Li⁺ geminal intermediates: two exponents from V and X

Closing the virtual sums

Use atomic units, g = 1/r₁₂ and f = −exp(−γr₁₂)/γ with γ > 0. Let O, U and C project on the occupied orbitals, the finite virtual set and their complement. Define

Q = (1 − O₁)(1 − O₂) − U₁U₂ = 1 − (O + U)₁(O + U)₂ − O₁C₂ − C₁O₂.

Each term subtracted from 1 on the right has at most one complete index, that of C. Truncating C to a complementary auxiliary basis (CABS) restricts that index to the CABS orbitals.

For complete virtuals α, β, the sum Σ|αβ⟩⟨αβ| equals (1 − O₁)(1 − O₂), which leaves Q unchanged. For occupied i, j, therefore,

Σ|αβ⟩⟨αβ|Qf|ij⟩ = Qf|ij⟩.

Contracting these geminal coefficients with g or with a second geminal, directly or through an operator, thus gives matrix elements between orbital products:

V = ⟨fQg⟩, X = ⟨fQf⟩, B = ⟨fQ(F₁ + F₂)Qf⟩,
P = ⟨fQgQf⟩, Z = ⟨f₁₂Q₁₂g₁₃Q₁₂f₁₂⟩.

F is the Fock operator. The exchange partner of Z follows g₁₃ with a swap of electrons 1 and 3.

The problem

Model Li⁺ by an assumed 1s² reference with orbitals proportional to exp(−ζr), U = 0 and untruncated C. These rounded data, made for the exercise, have independent standard deviations:

V = −0.0747 ± 0.0003, X = 0.00751 ± 0.00005.

Find ζ and γ, and predict P.

Forward model

Put u = 2ζr and s = γ/(2ζ). Brackets now average over both electrons, each with radial weight u²e⁻ᵘ/2. Averaging exp(−su₁₂)/u₁₂ over one electron gives (at s = 1, as a limit)

yₛ(u) = (e⁻ˢᵘ − e⁻ᵘ)/[(1 − s²)²u] − e⁻ᵘ/[2(1 − s²)].

Likewise exp(−su₁₂) gives k = −∂yₛ/∂s. Averaging again,

Y(s) = ⟨yₛ⟩ = (s² + 4s + 5)/[16(1 + s)⁴],
K(s) = ⟨k⟩ = (s² + 5s + 8)/[8(1 + s)⁵].

The four kernels follow:

⟨f⟩ = −K(s)/γ, ⟨f²⟩ = K(2s)/γ²,
⟨f/r₁₂⟩ = −Y(s)/s, ⟨f²/r₁₂⟩ = Y(2s)/(sγ).

Each O averages over its electron, so Qf multiplies the reference by

χ = −[exp(−su₁₂) − h₁ − h₂]/γ, where h = k − K(s)/2.

Then V = ⟨gχ⟩, X = ⟨fχ⟩ and P = ⟨gχ²⟩ become

V = −[Y(s) − 2⟨ky₀⟩ + K(s)Y(0)]/s,
X = x/γ², x = K(2s) − 2⟨k²⟩ + K(s)²,
P = p/(sγ), p = Y(2s) − 4⟨yₛh⟩ + 2⟨h²y₀⟩ + 2⟨h₁h₂/u₁₂⟩.

Integration gives

M(s) = ⟨yₛy₀⟩ = [11/12 + 9/(2(1 + s)) − 8/(3(2 + s)) − 1/(2 + s)²]/[36(1 + s)²].

Since ⟨ky₀⟩ = −dM/ds, V is the rational function

V = −[Y(s) + 2 dM/ds + K(s)Y(0)]/s.

Inversion

The derivative dV/ds is a ratio of polynomials with positive coefficients, so V rises monotonically from −0.149 to zero. The datum therefore fixes a unique s = 0.2502. There x = 0.01359 and p = 0.007736, which determine γ = √(x/X), ζ = γ/(2s) and P.

The forward model V(s) is compared with the datum V = −0.0747 on a logarithmic axis in s; one curve suffices, since V depends on ζ and γ only through s. The curve rises from −0.149 toward zero and crosses the datum once, at s = 0.2502, about halfway between these limits.

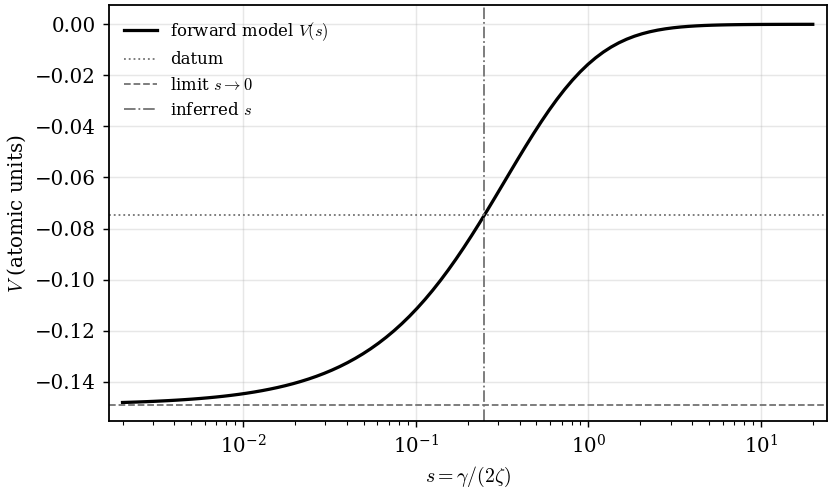

Error propagation

Let ν, μ and λ be the derivatives of ln|V|, ln x and ln p with respect to ln s; here ν = −0.643, μ = 0.346 and λ = 0.702. To first order δs/s = δV/(νV), hence

δγ/γ = [μ/(2ν)] δV/V − δX/(2X),
δζ/ζ = [(μ − 2)/(2ν)] δV/V − δX/(2X),
δP/P = [(2λ − 2 − μ)/(2ν)] δV/V + δX/(2X).

Adding the independent contributions in quadrature gives the model's values:

γ = 1.345 ± 0.005 bohr⁻¹,
ζ = 2.688 ± 0.017 bohr⁻¹,
P = 0.02299 ± 0.00010 hartree bohr².

For nuclear charge 3, the reference's kinetic, nuclear and repulsion energies sum to ζ² − 6ζ + 2ζY(0). Its minimum, at ζ = 43/16, lies within one standard deviation of the inferred exponent.